# Crosstalk peak of two coupled RC wires from the even and odd modes

## 1. Premises and conventions

Two wires run side by side. Wire 1, the aggressor, is switched. Wire 2, the victim, is tied to ground through its driver. Sought: the largest voltage that appears at the far end of the victim.

- **P1, wires.** The wires are identical and uniform and extend from $x=0$ to $x=L$. Per unit length each has resistance $r$ and capacitance $c_g$ to ground, and $c_c$ is the capacitance between them. All three are positive constants. The model has no inductance and no leakage.
- **P2, terminations.** Wire $j$ is driven at $x=0$ by an ideal voltage source $u_j(t)$ through a linear resistance $R_d>0$, the same for both wires. The far ends are open.
- **P3, excitation.** All voltages vanish for $t<0$. For $t>0$, $u_1=V_0>0$ and $u_2=0$.
- **P4, one pole per mode.** The far-end transfer function of each mode is replaced by the single-pole function that has the same value and the same slope at zero frequency.

The totals are $R_w=rL$, $C_g=c_gL$ and $C_c=c_cL$. Here $C_g$ collects all capacitance of one wire to conductors at fixed potential, and $C_c$ is one capacitor between the two wires. Define

$$\gamma=\frac{C_c}{C_g},\qquad k=1+2\gamma>1,\qquad \beta=\frac{R_d}{R_w}. \tag{1}$$

Voltages along the wires are $v_j(x,t)$, and far-end voltages are $V_j(t)=v_j(L,t)$. Currents $i_j$ count as positive toward increasing $x$. A tilde marks the Laplace transform, $\tilde f(s)=\int_0^\infty f(t)e^{-st}\,dt$.

## 2. Equations of the coupled lines

By P1 the charges per unit length are

$$q_1=c_gv_1+c_c(v_1-v_2),\qquad q_2=c_gv_2+c_c(v_2-v_1).$$

Ohm's law gives $\partial_xv_j=-ri_j$. Charge conservation gives $\partial_xi_j=-\partial_tq_j$. Differentiate the first with respect to $x$ and insert the second:

$$\frac{\partial^2}{\partial x^2}\begin{pmatrix}v_1\\v_2\end{pmatrix}=r\begin{pmatrix}c_g+c_c&-c_c\\-c_c&c_g+c_c\end{pmatrix}\frac{\partial}{\partial t}\begin{pmatrix}v_1\\v_2\end{pmatrix}. \tag{2}$$

By P2 the driver drops the voltage $R_di_j(0,t)$, and no current leaves the far end:

$$v_j(0,t)-\frac{R_d}{r}\,\partial_xv_j(0,t)=u_j(t),\qquad \partial_xv_j(L,t)=0. \tag{3}$$

## 3. Even and odd modes

The capacitance matrix in (2) is unchanged when the wires are exchanged. Its eigenvectors are $(1,1)$, with eigenvalue $c_g$, and $(1,-1)$, with eigenvalue $c_g+2c_c$. Introduce

$$v_e=\frac{v_1+v_2}{2},\qquad v_o=\frac{v_1-v_2}{2},$$

so that $v_1=v_e+v_o$ and $v_2=v_e-v_o$. Define $u_e$, $u_o$ and $V_e$, $V_o$ in the same way. Half the sum and half the difference of the two rows of (2) give

$$\partial_x^2v_m=rc_m\,\partial_tv_m,\qquad m=e,o, \tag{4}$$

with $c_e=c_g$ and $c_o=c_g+2c_c$. The total mode capacitances $C_m=c_mL$ are

$$C_e=C_g,\qquad C_o=C_g+2C_c=kC_g. \tag{5}$$

- Even mode: the wires move together. The coupling capacitor sees no voltage and drops out.
- Odd mode: the wires move oppositely. The coupling capacitor sees twice the voltage of one wire, hence the term $2C_c$.

Both wires have the same $r$ and the same $R_d$. The sum and the difference of the conditions (3) therefore have the form (3) again, with $j$ replaced by $m$. The modes are decoupled at the boundaries as well as along the line; this is the step that uses identical drivers.

By P3 the two modes receive the same step:

$$u_e=u_o=\frac{V_0}{2}\qquad(t>0). \tag{6}$$

The victim voltage $V_2=V_e-V_o$ is thus the difference between the responses of two single lines that differ in capacitance by the factor $k$ and agree in everything else.

## 4. One pole per mode

Transform (4) with zero initial voltage:

$$\frac{d^2\tilde v_m}{dx^2}=\frac{\theta_m^2}{L^2}\,\tilde v_m,\qquad \theta_m^2=sR_wC_m.$$

The solution with zero slope at $x=L$ is

$$\tilde v_m(x,s)=\tilde V_m(s)\cosh\left[\theta_m\left(1-\frac xL\right)\right].$$

Its slope at $x=0$ is $-\tilde V_m(\theta_m/L)\sinh\theta_m$. The driver condition in (3) then fixes the transfer function:

$$H_m(s)=\frac{\tilde V_m}{\tilde u_m}=\frac{1}{\cosh\theta_m+\beta\,\theta_m\sinh\theta_m}. \tag{7}$$

Use $\cosh\theta=1+\theta^2/2+O(\theta^4)$ and $\theta\sinh\theta=\theta^2+O(\theta^4)$:

$$\frac1{H_m}=1+\left(\beta+\tfrac12\right)sR_wC_m+O(s^2)=1+sRC_m+O(s^2), \tag{8}$$

where

$$R=R_d+\tfrac12R_w. \tag{9}$$

The same resistance $R$ appears in both modes. P4 keeps the first two terms of (8):

$$H_m(s)\to\frac{1}{1+s\tau_m},\qquad \tau_e=\tau=RC_g,\qquad \tau_o=k\tau. \tag{10}$$

The ratio of the time constants is $k$, a ratio of capacitances. In the limit $R_w\to0$ at fixed $R_d$, $C_m$ and $s$, one has $\cosh\theta_m\to1$ and $\beta\theta_m\sinh\theta_m\to sR_dC_m$. In that limit (7) itself becomes (10).

In the time domain (10) reads $\tau_m\dot V_m+V_m=u_m$. Adding and subtracting the two mode equations gives

$$\begin{aligned}R(C_g+C_c)\dot V_1-RC_c\dot V_2+V_1&=u_1,\\ R(C_g+C_c)\dot V_2-RC_c\dot V_1+V_2&=u_2.\end{aligned} \tag{11}$$

These are the node equations of a lumped circuit: two nodes, each fed through $R$ and loaded by $C_g$, joined by $C_c$.

## 5. Step response

From (6) and (10), by partial fractions,

$$\tilde V_m=\frac{V_0}{2s(1+s\tau_m)}=\frac{V_0}{2}\left(\frac1s-\frac1{s+1/\tau_m}\right).$$

Inversion gives $V_m=(V_0/2)(1-e^{-t/\tau_m})$. Return to the wires:

$$V_1(t)=V_0\left[1-\tfrac12\left(e^{-t/\tau}+e^{-t/(k\tau)}\right)\right], \tag{12}$$

$$V_2(t)=\frac{V_0}{2}\left(e^{-t/(k\tau)}-e^{-t/\tau}\right). \tag{13}$$

The aggressor rises monotonically from $0$ toward $V_0$. The victim starts at $0$ and returns to $0$ as $t\to\infty$. Since $k>1$, the odd mode lags behind the even mode, and $V_2>0$ for all $t>0$.

## 6. The peak

Differentiate (13) and factor out the faster exponential:

$$\dot V_2=\frac{V_0}{2\tau}\,e^{-t/\tau}\left[1-\frac1k\exp\left(\frac{k-1}{k}\,\frac t\tau\right)\right].$$

The bracket equals $1-1/k>0$ at $t=0$ and decreases strictly and without limit. It has a single zero, where $\dot V_2$ changes from positive to negative. That zero is the global maximum of $V_2$. Setting the bracket to zero and taking logarithms gives the peak time

$$t_p=\tau\,\frac{k\ln k}{k-1}. \tag{14}$$

For $k>1$ the logarithm obeys $1-1/k<\ln k<k-1$. Hence $\tau<t_p<k\tau$: the peak falls between the two mode time constants.

At $t_p$ the two exponentials are

$$e^{-t_p/\tau}=k^{-k/(k-1)},\qquad e^{-t_p/(k\tau)}=k^{-1/(k-1)}=k\cdot k^{-k/(k-1)}.$$

Insert them in (13). Under P1–P4 the peak voltage $V_p=V_2(t_p)$ is

$$\boxed{\;\frac{V_p}{V_0}=p(k)=\frac12\,(k-1)\,k^{-k/(k-1)},\qquad k=1+\frac{2C_c}{C_g}\;} \tag{15}$$

## 7. Consequences

**No dependence on resistance.** Equation (15) contains neither $R_d$ nor $R_w$. The reason is visible in (11), where $R$ occurs in the combination $R\,d/dt$ and nowhere else. The substitution $t=Rt'$ removes it, and a step keeps its form under a change of time scale. A change of $R$ therefore stretches the pulse along the time axis and leaves its height unchanged. The length $L$ and any factor common to $c_g$ and $c_c$ cancel in $k$, so they do not affect the height either.

**Area of the pulse.** Integrate (13) and use $(k-1)C_g=2C_c$:

$$\int_0^\infty V_2\,dt=\frac{V_0}{2}(k-1)\tau=V_0RC_c. \tag{16}$$

The area, like $t_p$, is proportional to $R$. It is also the limit $s\to0$ of $\tilde V_2=V_0(H_e-H_o)/(2s)$. That limit is fixed by the first-order term of (8), so (16) holds with or without P4.

**Monotonic growth with coupling.** Take the logarithm of (15) and differentiate:

$$\frac{d\ln p}{dk}=\frac1{k-1}-\frac{(1+\ln k)(k-1)-k\ln k}{(k-1)^2}=\frac{\ln k}{(k-1)^2}>0. \tag{17}$$

The peak increases strictly with $C_c/C_g$.

**Upper bound.** Rewrite (15) as

$$p=\frac12\left(1-\frac1k\right)k^{-1/(k-1)}.$$

Both factors after the $1/2$ lie between $0$ and $1$. Therefore

$$0<p<\tfrac12. \tag{18}$$

**Strong coupling.** For large $k$,

$$k^{-1/(k-1)}=\exp\left(-\frac{\ln k}{k-1}\right)=1-\frac{\ln k}{k}+O\left(\frac{\ln^2k}{k^2}\right),$$

and so

$$p=\frac12\left[1-\frac{1+\ln k}{k}+O\left(\frac{\ln^2k}{k^2}\right)\right]. \tag{19}$$

Thus $1/2$ is the least upper bound. In this limit $e^{-t_p/\tau}\to0$ and $e^{-t_p/(k\tau)}\to1$: the even mode has reached $V_0/2$ before the odd mode has moved, and both wires stand at $V_0/2$.

**Weak coupling.** With $k=1+2\gamma$ and small $\gamma$, the exponent is $k\ln k/(k-1)=1+\gamma+O(\gamma^2)$. Then

$$p=\frac{\gamma}{e}\left[1-\gamma+O(\gamma^2)\right], \tag{20}$$

where $e$ is the base of the natural logarithm.

**Comparison with charge sharing.** Integrate the second equation of (11) from $0$ to $t$, with $u_2=0$:

$$(C_g+C_c)V_2-C_cV_1=-\frac1R\int_0^tV_2\,dt'.$$

The left side is the charge on the victim. The right side is negative for $t>0$, because the victim's driver drains charge. With $V_1<V_0$ this gives a second bound,

$$p<\frac{C_c}{C_g+C_c}=\frac{\gamma}{1+\gamma}. \tag{21}$$

The bound is the capacitive-divider ratio of a floating victim, whose charge stays zero. It is tighter than (18) for $\gamma<1$ and weaker for $\gamma>1$.

**Sensitivity to variation.** Since $dk/d\ln\gamma=2\gamma=k-1$, equation (17) gives

$$S=\frac{d\ln p}{d\ln\gamma}=\frac{\ln k}{k-1},\qquad 0<S<1. \tag{22}$$

A small relative change of $C_c/C_g$ produces a relative change of the peak that is smaller by the factor $S$. The variation must keep the two wires identical, as P1 demands.

**Noise budget.** By (17), (19) and (20), $p$ rises continuously from $0$ to $1/2$. For a budget $V_p\le bV_0$ with $0<b<1/2$, the equation $p(k_b)=b$ has one root $k_b$. The budget is met if and only if

$$\frac{C_c}{C_g}\le\frac{k_b-1}{2}. \tag{23}$$

## 8. What the one-pole premise contributes

Keep P1–P3 and drop P4. Set $\xi=x/L$ and $y_m=t/(R_wC_m)$, and write $v_m=(V_0/2)(1-\psi)$. Equations (3), (4) and (6) become

$$\frac{\partial\psi}{\partial y_m}=\frac{\partial^2\psi}{\partial\xi^2},\qquad \psi=\beta\,\partial_\xi\psi\ \text{ at }\xi=0,\qquad \partial_\xi\psi=0\ \text{ at }\xi=1,$$

with $\psi=1$ at $y_m=0$. Separation of variables leads to a regular Sturm–Liouville problem, $\phi''=-\lambda^2\phi$, with these boundary conditions. Its eigenfunctions are orthogonal and complete on $0\le\xi\le1$. Integration by parts gives

$$\lambda^2\int_0^1\phi^2\,d\xi=\int_0^1\phi'^2\,d\xi+\beta\,\phi'(0)^2.$$

The right side is positive, since no nonzero constant satisfies the condition at $\xi=0$. So $\lambda$ is real and can be taken positive.

The condition at $\xi=1$ selects $\phi_n=\cos[\lambda_n(1-\xi)]$. The condition at $\xi=0$ requires

$$\cos\lambda_n=\beta\lambda_n\sin\lambda_n. \tag{24}$$

The function $\lambda\tan\lambda$ rises from $0$ to infinity on each interval from $(n-1)\pi$ to $(n-\tfrac12)\pi$, with $n=1,2,\dots$, and is negative between these intervals. Each interval therefore holds one root, and there are no other positive roots. Projecting the initial value $\psi=1$ on $\phi_n$ gives the coefficients

$$A_n=\frac{\int_0^1\phi_n\,d\xi}{\int_0^1\phi_n^2\,d\xi}=\frac{2\sin\lambda_n}{\lambda_n+\sin\lambda_n\cos\lambda_n}. \tag{25}$$

At the far end $\phi_n=1$. With $y=t/(R_wC_g)$ one has $y_e=y$ and $y_o=y/k$, so

$$V_2=\frac{V_0}{2}\sum_{n=1}^\infty A_n\left(e^{-\lambda_n^2y/k}-e^{-\lambda_n^2y}\right). \tag{26}$$

Each term has the form (13) with its own time constant and weight. The first term, taken by itself, peaks at $A_1p(k)V_0$.

The $\lambda_n$ and $A_n$ are functions of $\beta$, so the maximum of (26) over $y$, divided by $V_0$, is a function of $k$ and $\beta$. Under P1–P3 the peak is therefore unchanged when $R_d$ and $R_w$ are scaled by a common factor. P4 removes the remaining dependence on their ratio.

## 9. Numerical illustration: tall narrow lines with $C_c/C_g=3$

Take two tall narrow ruthenium lines with $C_c/C_g$ = 3, of width $w$ = 10 nm, height $h$ = 30 nm and length $L$ = 10 µm, and a step $V_0$ = 0.7 V. They are represented by a model metal line with three assumed parameters:

- effective resistivity $\rho$ = 200 Ω nm;
- ground capacitance $c_g$ = 30 pF/m;
- driver resistance $R_d$ = 10 kΩ.

Results that rest on these parameters are those of the model and are not properties of ruthenium.

**Peak height.** This needs none of the assumed parameters. With $k=7$, equations (14) and (15) give

$$\frac{V_p}{V_0}=3\cdot7^{-7/6},\qquad \frac{t_p}{\tau}=\frac76\ln7.$$

Thus $V_p/V_0$ = 0.310, $V_p$ = 217 mV and $t_p/\tau$ = 2.27. The peak lies below the bound $1/2$ of (18) and below the divider ratio $3/4$ of (21).

The sensitivity (22) is $S$ = 0.324. Raising $C_c/C_g$ by 10 % raises the peak, by (15), by 3.06 %. A budget $b$ = 0.25 is exceeded; by (23) it requires $C_c/C_g$ of at most 1.70.

**Time scale.** The capacitances are $C_g$ = 0.300 fF and $C_c$ = 0.900 fF, and the wire resistance is $R_w=\rho L/(wh)$. The table compares the model line with the same line at twice the resistivity. Its last three rows come from (24)–(26), with four terms of the series.

| Quantity | Resistivity $\rho$ | Resistivity $2\rho$ |
|---|---|---|
| $R_w$ (kΩ) | 6.67 | 13.3 |
| $R=R_d+R_w/2$ (kΩ) | 13.3 | 16.7 |
| Even time constant $\tau$ (ps) | 4 | 5 |
| Odd time constant $k\tau$ (ps) | 28 | 35 |
| Peak time $t_p$, one pole (ps) | 9.08 | 11.4 |
| Pulse area $V_0RC_c$ (V ps) | 8.40 | 10.5 |
| Peak $V_p$, one pole (mV) | 217 | 217 |
| $\beta=R_d/R_w$ | 1.50 | 0.750 |
| $\lambda_1$ | 0.736 | 0.951 |
| $A_1$ | 1.09 | 1.14 |
| Peak of (26), distributed line (mV) | 236 | 247 |

With one pole per mode, doubling the resistivity delays the peak and enlarges the pulse area by 25 %, while the height stays at 217 mV. The peak of the distributed line exceeds this height by 8.82 % at resistivity $\rho$ and by 14.0 % at $2\rho$, where the driver holds a smaller share of the total resistance.

The peak $V_p/V_0$ is plotted against $C_c/C_g$ for one pole per mode, where (15) holds for any resistance, and for the distributed line (26) at $\beta$ = 1.50 (resistivity $\rho$) and $\beta$ = 0.750 (resistivity $2\rho$). The one-pole curve stays below the divider ratio (21) and rises toward the bound $1/2$ of (18). The two distributed curves follow it closely but lie above it over the whole range shown, so P4 underestimates the peak of these lines at other couplings as well as at the marked value $C_c/C_g$ = 3.

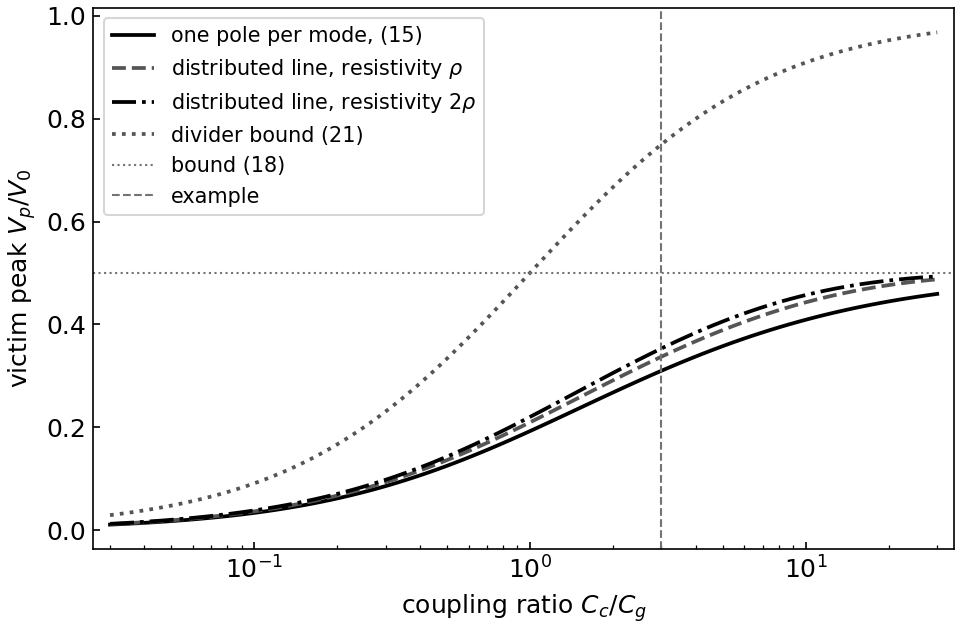

